**Premises.** A rigid body moves by $\mathbf u=\mathbf t+\boldsymbol\lambda\times\mathbf r=\mathbf t+A\boldsymbol\lambda$, to first order in the rotation vector $\boldsymbol\lambda$ (radians), with

$$A=\begin{pmatrix}0&z&-y\\-z&0&x\\y&-x&0\end{pmatrix}.$$

Means of $\mathbf t$ and $\boldsymbol\lambda$ vanish. With $T=\langle\mathbf t\mathbf t^T\rangle$, $L=\langle\boldsymbol\lambda\boldsymbol\lambda^T\rangle$, $S=\langle\boldsymbol\lambda\mathbf t^T\rangle$, averaging $\mathbf u\mathbf u^T$ gives

$$U(\mathbf r)=T+ALA^T+AS+S^TA^T .$$

**Why 20, and why fewer here.** Since $A+A^T=0$, adding $cI$ to $S$ changes nothing: $6+6+9-1=20$ parameters at most. For a planar ion ($z=0$), six of them ($T_{33},L_{11},L_{22},L_{12},S_{13},S_{23}$) enter $U_{33}$ alone. Four atoms supply four values of $U_{33}$, so at most 18 are determinable without symmetry.

**The calcite-type model.** Put C at the origin, on a site of symmetry 32 (threefold axis $z$, twofold axis $x$), and one O at $(d,0,0)$. Then $T=\mathrm{diag}(T_1,T_1,T_3)$, and likewise for $L$ and $S$. With $\sigma=S_3-S_1$, the O atom has

$$U_{11}=T_1,\quad U_{22}=T_1+d^2L_3,\quad U_{33}=T_3+d^2L_1,\quad U_{23}=d\sigma .$$

C gives $T_1,T_3$; O then gives $L_1,L_3,\sigma$.

**What a rigid bond tests.** For $\mathbf n\parallel\mathbf r_i-\mathbf r_j$, $\mathbf n\cdot(\mathbf u_i-\mathbf u_j)=0$, hence $\mathbf n^TU_i\mathbf n=\mathbf n^TU_j\mathbf n$. In a planar ion every $\mathbf n$ lies in the plane, so the test is blind to C moving out of it.

**Sign of the correction.** The second-order displacement $\tfrac12\boldsymbol\lambda\times(\boldsymbol\lambda\times\mathbf r)$ averages to $-\delta\mathbf r$, so one adds to the mean position

$$\delta\mathbf r=\tfrac12[(\mathrm{tr}L)I-L]\mathbf r,\qquad \delta d=\tfrac12(L_1+L_3)d .$$

**Dimensionless groups.** These are $T_i/d^2$, $L_i$ and $\sigma/d$.

- *$T$ against $L$:* $U_{33}=T_3(1+d^2L_1/T_3)$ for small $d$, and $d^2L_1(1+T_3/d^2L_1)$ for large $d$. The crossover is $d=\sqrt{T_3/L_1}$; in $U_{22}$ it is $\sqrt{T_1/L_3}$.
- *$\sigma$:* the ellipsoid turns about $x$ by $\varphi=\tfrac12\arctan q$, $q=2d\sigma/(U_{22}-U_{33})$. Small $|q|$: $\varphi\approx q/2-q^3/6$. Large $|q|$: $|\varphi|\approx\pi/4-1/(2|q|)$. Crossover: $|q|=1$.
- *$L$:* take one Gaussian rotation of variance $\ell$ about an axis perpendicular to $\mathbf r$, without linearising:

| Quantity | Full | Small $\ell$ | Large $\ell$ | Crossover |
|---|---|---|---|---|
| Shortening$/d$ | $1-e^{-\ell/2}$ | $\ell/2-\ell^2/8$ | $1-e^{-\ell/2}$ | $\ell=2$ |
| Tangential variance$/d^2$ | $(1-e^{-2\ell})/2$ | $\ell-\ell^2$ | $(1-e^{-2\ell})/2$ | $\ell=1/2$ |
| Radial variance$/d^2$ | $(1-e^{-\ell})^2/2$ | $\ell^2/2-\ell^3/2$ | $1/2-e^{-\ell}$ | $\ell=1$ |

Crossovers equate the leading small-$\ell$ term with the plateau. The radial row shows rigid-bond equality failing at order $\ell^2$.

How does the radial variance, absent from the linearised model, grow beside the tangential variance and the shortening? The full expressions of the table are plotted against $\ell$, scaled by $d$ or $d^2$ so that no other parameter enters. At small $\ell$ the radial curve lies far below the other two and rises twice as steeply on the logarithmic axes; at large $\ell$ it joins the tangential curve on the plateau 1/2, while the shortening approaches $d$.

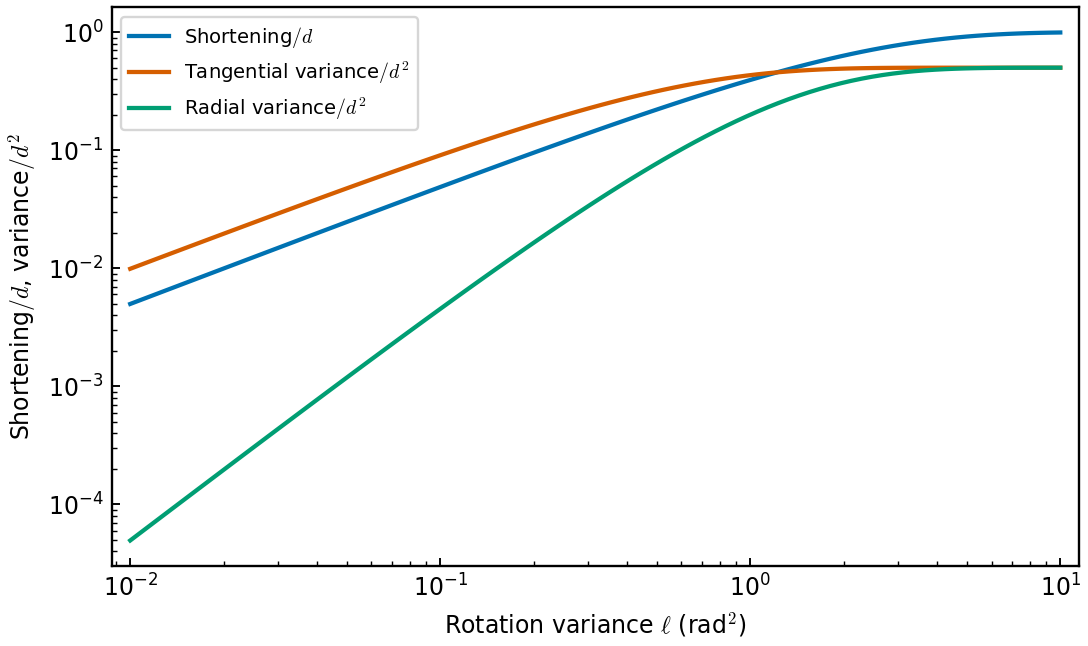

**Temperature.** For uncoupled harmonic librations of quantum $E_i$ ($\sigma=0$),

$$L_i=\frac{\hbar^2}{2I_iE_i}\coth\frac{E_i}{2k_B\Theta},\qquad I_1=\tfrac32m_Od^2,\quad I_3=3m_Od^2 .$$

Cold: $L_i\approx\hbar^2(1+2e^{-E_i/k_B\Theta})/(2I_iE_i)$. Hot: $L_i\approx\hbar^2k_B\Theta\,[1+E_i^2/(12k_B^2\Theta^2)]/(I_iE_i^2)$. The leading terms cross at $\Theta_i=E_i/2k_B$. At fixed $E_i$, $\delta d\propto1/d$.

**Numbers for the model.** Assumed: $d$ = 1.3 Å, $E_1$ = 20 meV, $E_3$ = 25 meV, $T_1$ = 0.006 Å², $T_3$ = 0.008 Å². The O mass is 16 amu and $\Theta$ = 300 K.

- $L_1$ = 0.00699 rad², $L_3$ = 0.00230 rad²; $\Theta_1$ = 116 K, $\Theta_3$ = 145 K, so both librations are on the hot side.
- Crossover lengths are 1.07 Å for $U_{33}$ and 1.62 Å for $U_{22}$: libration dominates out of plane, translation in plane.
- With $T$ and $L$ held fixed, $|q|=1$ needs $|\sigma|$ = 0.00382 Å rad, within the Cauchy–Schwarz bound $\sqrt{L_1T_1}+\sqrt{L_3T_3}$ = 0.0108 Å rad.
- $\delta d$ = 0.00604 Å: the mean positions give a C–O length of 1.294 Å.